# How does the acid demand of solder powder respond to its size distribution?

A flux activator must dissolve the oxide on a Type 3 Sn-Ag-Cu powder. How does the amount of acid per mass of solder change when the oxide thickens, fines enter, or the sizes spread?

## The result

Premises: the particles are spheres of metal diameter $d$. Each carries an oxide of the same thickness $h\ll d$, and acid is consumed by dissolving this oxide completely and by nothing else. One formula unit takes $n_a$ acid groups. Angle brackets are averages over particle number.

To first order in $h/d$, a particle carries the oxide volume $\pi d^2h$ on the metal mass $\rho_s\pi d^3/6$. Summing both over the powder and dividing gives

$$a=\frac{6\,h\,n_a}{\rho_s V_{ox}\,d_{32}},\qquad d_{32}=\frac{\langle d^3\rangle}{\langle d^2\rangle},$$

where $a$ is moles of acid groups per mass of solder, $V_{ox}$ the molar volume of the oxide and $d_{32}$ the Sauter diameter. Since $d^2=d^3/d$, $1/d_{32}$ is the mass-weighted average of $1/d$.

**Starting point.** All particles measure 35 µm. The model oxide MO reacts as MO + 2 HA → MA₂ + H₂O, so $n_a=2$. Assumed parameters are $h$ = 3 nm, $V_{ox}$ = 20 cm³/mol and $\rho_s$ = 7.5 g/cm³. The model demand is 0.00686 mol/kg.

Each change below starts from this powder.

## Change 1: the oxide grows to 4.5 nm

**Reasoning.** Every particle carries more oxide on the same metal mass. Demand rises in proportion to $h$.

**Calculation.** The factor is 1.50, giving 0.0103 mol/kg.

## Change 2: 2 % of the mass is replaced by 5 µm fines

**Reasoning.** Area per mass varies as $1/d$, so the fines bring more oxide than the metal they replace. Demand rises.

**Calculation.** With mass fraction $w$ of fines of diameter $d_f$,

$$\frac{1}{d_{32}}=\frac{1-w}{d}+\frac{w}{d_f}.$$

Thus $d_{32}$ = 31.2 µm, and demand rises by 12 % to 0.00768 mol/kg. The number mean drops to 8.75 µm; using it in place of $d_{32}$ would wrongly multiply the demand by 4.

## Change 3: the sizes spread at fixed number mean

Let $\ln d$ be normally distributed by number, with standard deviation $\sigma$ = 0.2, and keep $\langle d\rangle$ = 35 µm.

**Reasoning.** The Cauchy–Schwarz inequality gives $\langle d^2\rangle^2\le\langle d\rangle\langle d^3\rangle$. Hence $d_{32}\ge\langle d^2\rangle/\langle d\rangle\ge\langle d\rangle$: large particles dominate the mass, and demand falls.

**Calculation.** From $\langle d^k\rangle=\langle d\rangle^k e^{k(k-1)\sigma^2/2}$ follows $d_{32}=\langle d\rangle e^{2\sigma^2}$. Demand falls by 7.69 % to 0.00633 mol/kg.

## Change 4: the same spread at fixed mass median

Now half the mass lies below $D$ = 35 µm.

**Reasoning.** Weighting by $d^3$ shifts the normal distribution of $\ln d$ by $3\sigma^2$ and keeps its width. The mass is therefore symmetric in $\ln d$ about $\ln D$. Equal masses at $De^{u}$ and $De^{-u}$ have the average $1/d=\cosh(u)/D\ge 1/D$, so demand rises.

**Calculation.** The mass average of $1/d$ is $e^{\sigma^2/2}/D$, so $d_{32}=De^{-\sigma^2/2}$. Demand rises by 2.02 % to 0.00700 mol/kg.

Changes 3 and 4 have the same $\sigma$ and opposite signs. A stated "35 µm" fixes the demand of a spread powder once the type of average and the distribution are stated too.

At fixed number mean the demand falls as the sizes spread, whereas at fixed mass median it rises, by a smaller amount at the same $\sigma$. The plot shows both demands relative to the starting powder, with the stated diameter held at 35 µm and the oxide thickness at 3 nm. The curves start together at $\sigma=0$, where all particles are equal, and separate steadily as $\sigma$ grows.

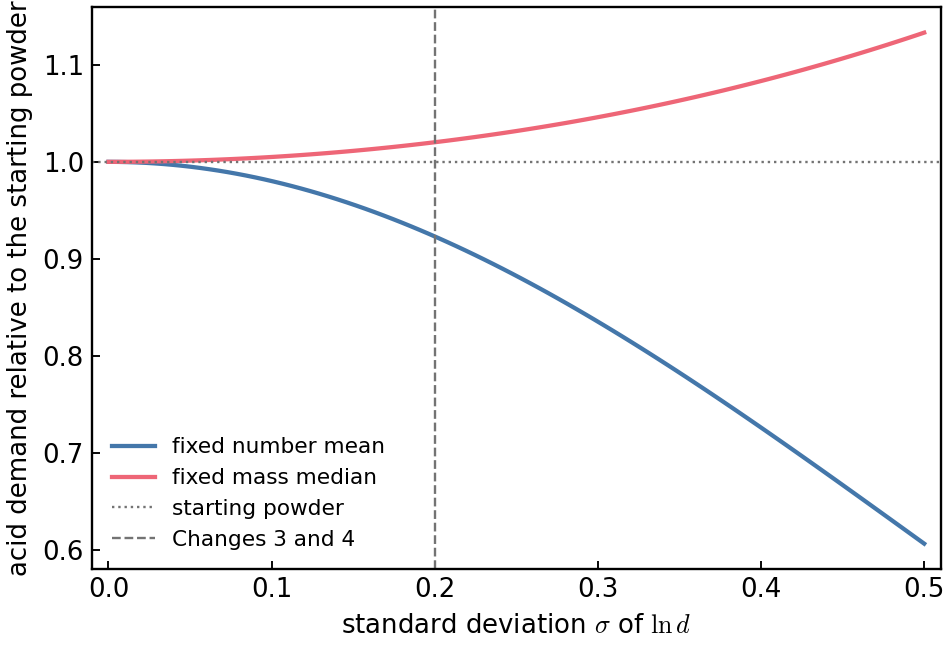

